# Wannier functions of a Chern band: why the tails fall as $r^{-2}$

An isolated band allows one free phase at each $k$. This guide shows how far that freedom can localise the Wannier function of a two-dimensional band, using one spin block of a lattice BHZ model. At each **Predict** prompt, cover the lines below it and commit to an answer.

## 1. Conventions and claim

Lengths are in units of the lattice period $a$, so sites $r=(x,y)$ are integer pairs and $k$ is dimensionless with period $2\pi$. All orbitals sit on lattice sites. A band is isolated if a gap separates it from all others at every $k$. For finite-range hopping its projector $P(k)$ is then periodic and real-analytic. With a unit vector $u(k)$ in the range of $P(k)$, periodic in $k$,

$$w(r)=\int\frac{d^2k}{(2\pi)^2}\,e^{ik\cdot r}u(k),\qquad u(k)=\sum_r e^{-ik\cdot r}w(r).$$

Translates of $w$ form an orthonormal basis of the band. Changing the phase of $u$ is a change of gauge. The Berry connection, curvature and Chern number are

$$A=i\langle u|\nabla u\rangle,\quad \Omega=\partial_xA_y-\partial_yA_x=-2\,\mathrm{Im}\langle\partial_xu|\partial_yu\rangle,\quad C=\frac1{2\pi}\int\Omega\,d^2k,$$

where $\partial_x,\partial_y$ act on $k_x,k_y$. Moments are $\langle r^{2s}\rangle=\sum_r r^{2s}|w(r)|^2$. The spread $\langle r^2\rangle-|\langle r\rangle|^2$ is finite exactly when $\langle r^2\rangle$ is.

**Claim.**

1. If some gauge has finite spread, then $C=0$ and the band has a gauge, possibly a different one, whose Wannier function decays exponentially.
2. If $C\neq0$, every gauge has infinite spread. In the BHZ block below, a gauge with one point vortex gives $|w|\simeq1/(2\pi r^2)$. Its moments are finite for $0\le s<1$, and its second moment diverges logarithmically.

**The block.** In a chosen energy unit, and with assumed equal hopping amplitudes, take $H=d\cdot\sigma$ with

$$d=(\sin k_x,\ \sin k_y,\ \mu-2+\cos k_x+\cos k_y),\qquad 0<\mu<2.$$

The first component belongs to the E1-like orbital, the second to the H1-like one. The gap closes only if both sines vanish and $d_3=0$. At those points $d_3$ is $\mu$, $\mu-2$ or $\mu-4$, so the gap stays open. Let $\hat d=d/|d|$. The lower band has $P=(1-\hat d\cdot\sigma)/2$. Projecting the first orbital $e_1$ gives

$$Pe_1=\begin{pmatrix}S\\-(\hat d_1+i\hat d_2)/2\end{pmatrix},\qquad S=\langle e_1|P|e_1\rangle=\frac{1-\hat d_3}{2}.$$

> **Predict.** Where does $Pe_1$ vanish?

It vanishes where $\hat d_3=+1$, which happens only at $k=0$. There $S=|k|^2/(4\mu^2)+O(|k|^4)$. Normalising gives

$$u=\frac{Pe_1}{\sqrt S}=\begin{pmatrix}\sqrt S\\-e^{i\vartheta}\sqrt{1-S}\end{pmatrix},\qquad e^{i\vartheta}=\frac{\sin k_x+i\sin k_y}{|\sin k_x+i\sin k_y|}.$$

This $u$ is smooth except at $k=0$, and $A=-(1-S)\nabla\vartheta$. On a small anticlockwise circle round $k=0$ the circulation of $A$ tends to $-2\pi$. Stokes' theorem on the rest of the torus gives $2\pi C=-(-2\pi)$, hence $C=1$.

**Two Fourier facts.**

- **(E)** If $u$ is analytic and periodic, it extends to a strip $|\mathrm{Im}\,k_j|\le\kappa$. Shifting the contours gives $|w(r)|\le Ke^{-\kappa\max(|x|,|y|)}$.
- **(F)** If $f$ has integrable weak derivatives up to order $n$, integration by parts and the Riemann–Lebesgue lemma make its transform $o(r^{-n})$.

## 2. First derivation: phases in momentum space

### Finite spread forces $C=0$

Suppose $\langle r^2\rangle<\infty$. Then $\nabla u$ is square integrable, and $\partial_xu$, $\partial_yu$ are the Fourier series of $-ixw$, $-iyw$. By Parseval's theorem,

$$\int\frac{d^2k}{(2\pi)^2}\langle\partial_xu|\partial_yu\rangle=\sum_r xy\,|w(r)|^2 .$$

> **Predict.** What does the right-hand side say about the imaginary part of the left?

It is zero, because the sum is real. It remains to check that this imaginary part gives the curvature even if $u$ is not smooth. Near any point write $u=gs$, with $s$ a smooth gauge and $|g|=1$. Define the real field $\nabla\varphi=-i\bar g\nabla g$ and $A^s=i\langle s|\nabla s\rangle$. Then

$$\langle\partial_xu|\partial_yu\rangle=\langle\partial_xs|\partial_ys\rangle+\partial_x\varphi\,\partial_y\varphi-A^s_y\,\partial_x\varphi-A^s_x\,\partial_y\varphi .$$

The added terms are real, so $-2\,\mathrm{Im}\langle\partial_xu|\partial_yu\rangle=\Omega$ almost everywhere. Its integral vanishes, and $C=0$.

### $C=0$ allows exponential decay

Build a gauge by parallel transport. Along $k_y=0$, solve $\partial_xv=[\partial_xP,P]v$. The generator is anti-Hermitian and the equation keeps $v$ in the range of $P$. After one period $v$ returns with a phase $e^{i\beta}$, and the factor $e^{-i\beta k_x/2\pi}$ makes it periodic.

From this line, solve $\partial_yv=[\partial_yP,P]v$ at each $k_x$. The result is analytic, periodic in $k_x$, and obeys

$$v(k_x,k_y+2\pi)=e^{i\gamma(k_x)}v(k_x,k_y).$$

> **Predict.** By how much does $\gamma$ change when $k_x$ advances by $2\pi$?

Transport gives $A_y=0$, while $A_x(k_x,2\pi)=A_x(k_x,0)-\gamma'(k_x)$. Therefore

$$2\pi C=-\int_0^{2\pi}[A_x(k_x,2\pi)-A_x(k_x,0)]\,dk_x=\gamma(2\pi)-\gamma(0).$$

If $C=0$, $\gamma$ is periodic, and $u=e^{-ik_y\gamma(k_x)/2\pi}v$ is analytic and periodic in both directions. Fact (E) gives exponential decay. This proves part 1.

### The vortex and its tail

Part 1 already implies that $C\ne0$ excludes finite spread. Now return to the block's vortex gauge. With $k=q(\cos\theta,\sin\theta)$ near the origin,

$$u_1=\frac q{2\mu}+O(q^3),\qquad u_2=-e^{i\theta}+O(q^2).$$

Thus $|\nabla u|\simeq1/q$.

> **Predict.** A function of $\theta$ alone does not change when $q$ is rescaled. Which power of $r$ must its two-dimensional transform carry?

The measure $d^2q$ supplies $r^{-2}$. For the coefficient, insert a factor $e^{-pq}$ and let $p\to0^+$. The angular integral gives $2\pi i\,e^{i\phi}J_1(qr)$, where $\phi$ is the polar angle of $r$, so

$$\int\frac{d^2q}{(2\pi)^2}e^{iq\cdot r}e^{i\theta}e^{-pq}=\frac{ie^{i\phi}}{2\pi}\int_0^\infty qJ_1(qr)e^{-pq}dq=\frac{ie^{i\phi}}{2\pi}\frac{r}{(p^2+r^2)^{3/2}}\to\frac{ie^{i\phi}}{2\pi r^2}.$$

The use of the whole plane needs a check. Let $\chi$ be a smooth cutoff equal to 1 near the origin and zero outside a small disc. The function $(1-\chi)e^{i\theta}$ has integrable derivatives of every order from three upward, so its transform falls faster than any power. The remainder $u_2+\chi e^{i\theta}$ has bounded second derivatives near the origin. Those of $u_1$ grow no faster than $1/q$, which is integrable in two dimensions. By (F), both transforms are $o(r^{-2})$. Hence

$$w(r)=\begin{pmatrix}0\\1\end{pmatrix}\frac{-ie^{i\phi}}{2\pi r^2}+o(r^{-2}).$$

For a check on the lattice, assume $\mu=$ 1. At site $(12,0)$ the Brillouin-zone integral for the second component is 1.02 times the leading term.

The Brillouin-zone integral for the second component is compared with the leading term $1/(2\pi x^2)$ at five sites $(x,0)$, with $\mu=$ 1 held fixed. The points follow the fall of the curve, and at the farthest site the two nearly coincide.

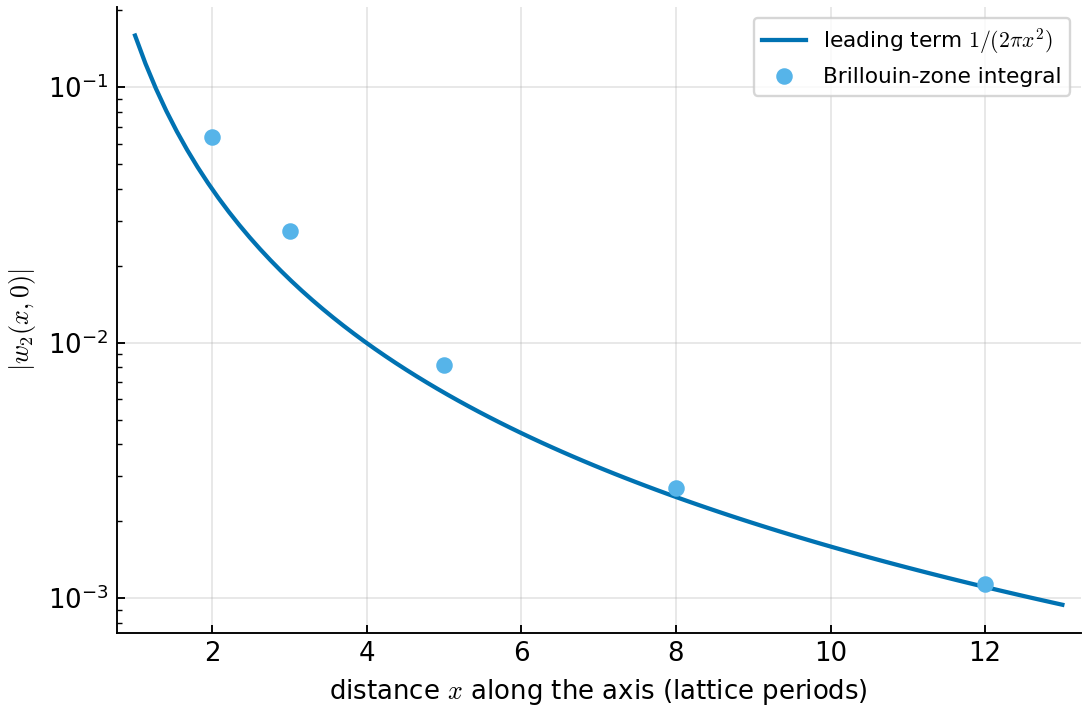

### Moments

At large $r$ the sum over sites can be replaced by an integral for the leading behaviour:

$$\sum_{r>L}r^{2s}|w|^2\simeq\int_L^\infty2\pi r\,\frac{r^{2s}}{4\pi^2r^4}\,dr=\frac1{2\pi}\int_L^\infty r^{2s-3}dr=\frac{L^{-2(1-s)}}{4\pi(1-s)}\quad(s<1).$$

At $s=1$, the sum up to radius $L$ instead grows as $(\ln L)/(2\pi)$. This proves part 2.

To give the growth a length scale, set the model's period equal to the HgTe lattice constant, $a=$ 6.46 Å (compiled value, Cava 2013). Each tenfold increase of a large cutoff radius then adds 0.153 nm² to the model's second moment.

## 3. Second derivation: trial orbitals in real space

Start again, without parallel transport. Take a localised trial orbital, project it onto the band, and orthonormalise its translates.

### A finite spread supplies a good trial orbital

Let $w$ be any Wannier function with finite $\langle r^2\rangle$. Multiply it by the envelope $2J_1(\epsilon r)/(\epsilon r)$, set to 1 at $r=0$. In momentum space this replaces $u(k)$ by its mean $u_\epsilon(k)$ over the disc $D$ of radius $\epsilon$ centred at $k$.

> **Predict.** Averaging unit vectors can shorten them, even to zero. What prevents that here?

The Poincaré inequality on a disc, scaled to radius $\epsilon$, gives

$$1-|u_\epsilon(k)|^2=\operatorname{mean}_D|u-u_\epsilon(k)|^2\le K\int_D|\nabla u|^2d^2k',$$

with $K$ independent of $\epsilon$. Since $|\nabla u|^2$ is integrable over the torus, the right-hand side tends to zero uniformly in $k$ as $\epsilon\to0$. The mean also stays close to the band, because $u(k')=P(k')u(k')$ implies

$$[1-P(k)]u_\epsilon(k)=\operatorname{mean}_D\,[P(k')-P(k)]u(k'),$$

which tends to zero uniformly by continuity of $P$. For small $\epsilon$, $|Pu_\epsilon|$ is therefore bounded below by a positive number.

The function $u_\epsilon$ is continuous, so Fejér's theorem approximates it uniformly by a trigonometric polynomial $\hat g$. This is the Bloch sum of a trial orbital $g$ on finitely many sites. With a close enough approximation, $S_g(k)=\langle\hat g|P|\hat g\rangle$ is also bounded below by a positive number.

Orthonormalisation gives $u'=P\hat g/\sqrt{S_g}$, which is analytic and periodic. By (E) its Wannier function decays exponentially. Its Berry connection is smooth on the whole torus, so Stokes' theorem gives $C=0$. Part 1 is proved again, and with it the infinite spread of every gauge when $C\neq0$.

### In the block, the tail is a dipole potential

Use the trial orbital $e_1$ at the origin. Its projection $F(r)$, with Bloch sum $Pe_1$, decays exponentially by the contour shift used in (E). Orthonormalising the translates gives

$$w(r)=\sum_Rc(R)F(r-R),\qquad c(R)=\int\frac{d^2k}{(2\pi)^2}\frac{e^{ik\cdot R}}{\sqrt{S(k)}}.$$

Near the origin $S^{-1/2}=2\mu/q+O(q)$. The radial integral $\int_0^\infty J_0(qR)e^{-pq}dq=1/\sqrt{p^2+R^2}$ tends to $1/R$ as $p\to0^+$. The remainder has second derivatives growing no faster than $1/q$, and a smooth cutoff is removed as in the first derivation. Therefore

$$c(R)=\frac{\mu}{\pi R}+o(R^{-2}).$$

> **Predict.** The coefficients fall as $1/R$. Does $w$ inherit that slow decay?

It does not. Treat $F$ as a charge cluster and $c$ as the potential of a unit charge. The total charge is $\sum_\rho F(\rho)=P(0)e_1=0$, so the monopole term cancels. The dipole moment follows from the Bloch sum:

$$\mathbf p=\sum_\rho\rho F(\rho)=i\nabla_k(Pe_1)\big|_{k=0}=-\frac{i}{2\mu}(\hat x+i\hat y)\begin{pmatrix}0\\1\end{pmatrix}.$$

Expand $c(r-\rho)$ for $\rho$ much smaller than $r$; the exponential decay of $F$ suppresses the rest. This gives

$$w(r)=-\mathbf p\cdot\nabla\frac{\mu}{\pi r}+o(r^{-2})=\frac{\mu}{\pi}\frac{\mathbf p\cdot\hat r}{r^2}+o(r^{-2})=\begin{pmatrix}0\\1\end{pmatrix}\frac{-ie^{i\phi}}{2\pi r^2}+o(r^{-2}).$$

The parameter $\mu$ cancels, and the tail agrees with the first derivation in magnitude and phase.

### Count shells

> **Predict.** Divide the plane into shells $2^n\le r<2^{n+1}$. How does each shell's contribution to $\langle r^{2s}\rangle$ scale with $n$?

A shell holds a number of sites proportional to $4^n$. Each has weight of order $16^{-n}$ and a factor $r^{2s}$ of order $4^{ns}$. The contribution scales as $4^{n(s-1)}$, a geometric series that converges for $s<1$. At $s=1$ each distant shell adds nearly the same amount, which tends to $(\ln2)/(2\pi)$. The number of shells up to radius $L$ grows as $\ln L$, so the divergence is logarithmic. Part 2 is proved again.

## 4. Why no other gauge raises the threshold

> **Predict.** Could a cleverer gauge for $C\ne0$ have finite $\langle r^{2s}\rangle$ at some $s\ge1$?

On lattice sites $r^{2s}\ge r^2$ when $s\ge1$. A finite moment of that order would make the spread finite and force $C=0$. The vortex gauge reaches every $s<1$, so it is optimal in this sense. Likewise, a bound $|w|\le Kr^{-2-\delta}$ with $\delta>0$ would make the spread finite, so it is impossible for $C\neq0$.

## 5. What each route assumes

**Both routes** assume a single isolated band in two dimensions, lattice periodicity, finite-range hopping and orbitals on lattice sites. The tail coefficient $1/(2\pi)$ also uses the block's isotropic vortex at $k=0$ and $0<\mu<2$.

**The first route** assumes for its no-go step only that $\nabla u$ is square integrable. Its construction of an exponentially localised function needs $C=0$ and the analyticity of $P$. It thereby also proves the converse: every such band with $C=0$ has an exponentially localised Wannier function. Its tail calculation needs the form of $u$ near the vortex.

**The second route** takes a finite-spread Wannier function as its starting material. It uses the Poincaré inequality, continuity of $P$ for the trial orbital, and analyticity of $P$ for the exponential decay. It does not construct a localised function from $C=0$ alone. Its tail calculation needs a trial orbital whose projected Bloch sum has a simple zero, with the expansion of $S$ given above.